When light on a semiconductor electrode flickers, the current flickers too, but not quite in step. The imaginary part of the response, Im $H$, tells you which is ahead: positive means the current leads the light, negative means it lags. $H$ is the modulated current divided by the modulated flow of holes to the surface.

Two processes compete here. Recombination sends a current the wrong way, and it does so late, because holes must first collect at the surface. Subtract a late current and what remains runs early. That is the upward part. The series resistance and the electrode's capacitance form a filter that delays everything. That is the downward part.

The curves come from a charge-balance model of an n-type germanium photoanode, with rough material values and rate constants chosen as round numbers. Only the resistance differs between the panels.

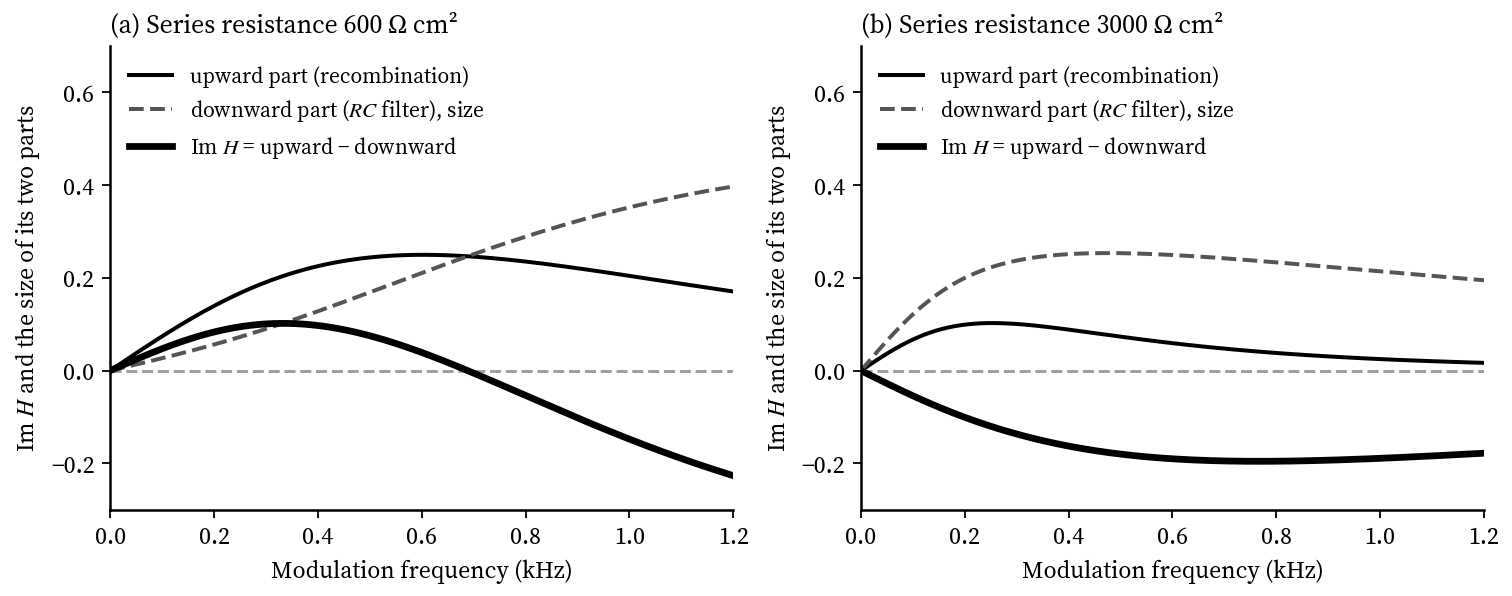

Start on the left, with the thick curve. Follow it over its hump and down to zero, then go straight up from there. You meet the point where the solid and dashed curves cross: lead and lag cancel. Now try the same on the right. There is no such point, and the thick curve never rises above zero.

Why has the positive stretch gone? The solid hump is much lower on the right, but that doesn't decide it. The filter's damping shrinks both parts by the same factor, so it drops out of their ratio:

$$\frac{\text{downward}}{\text{upward}}=\frac{RC\,(k_tK+\omega^2)}{k_r}$$

Here $k_t$ and $k_r$ are the rate constants for transfer to the electrolyte and for recombination, $K$ is their sum, $R$ the resistance, $C$ the capacitance and $\omega$ the angular frequency. The ratio only grows with frequency. If the upward part isn't ahead at the very start, it never will be.

So the contest is settled at the left edge of each panel, where the curves set out together from zero. There, the steepness of the solid curve doesn't depend on resistance, while that of the dashed curve is proportional to it. That lets you predict the limit from the left panel alone. Over the first 0.1 kHz, judge how many times steeper the solid curve is than the dashed one, and multiply 600 by that number. You should land near 1700 Ω cm². The formula, with $k_t=2000$ and $k_r=3000\ \mathrm{s^{-1}}$ and $C=0.174\ \mathrm{\mu F/cm^2}$, gives 1720. The right panel lies well beyond it.

Recombination has the same rate constant in both panels. On the right it is still at work, as the solid curve shows, but a measurement delivers only the thick one. A missing positive stretch is therefore no proof that recombination is absent. Nor does it prove that resistance is to blame: this model counts one charge per transferred hole, and real germanium can also inject electrons, which, if strong enough, removes the hump too.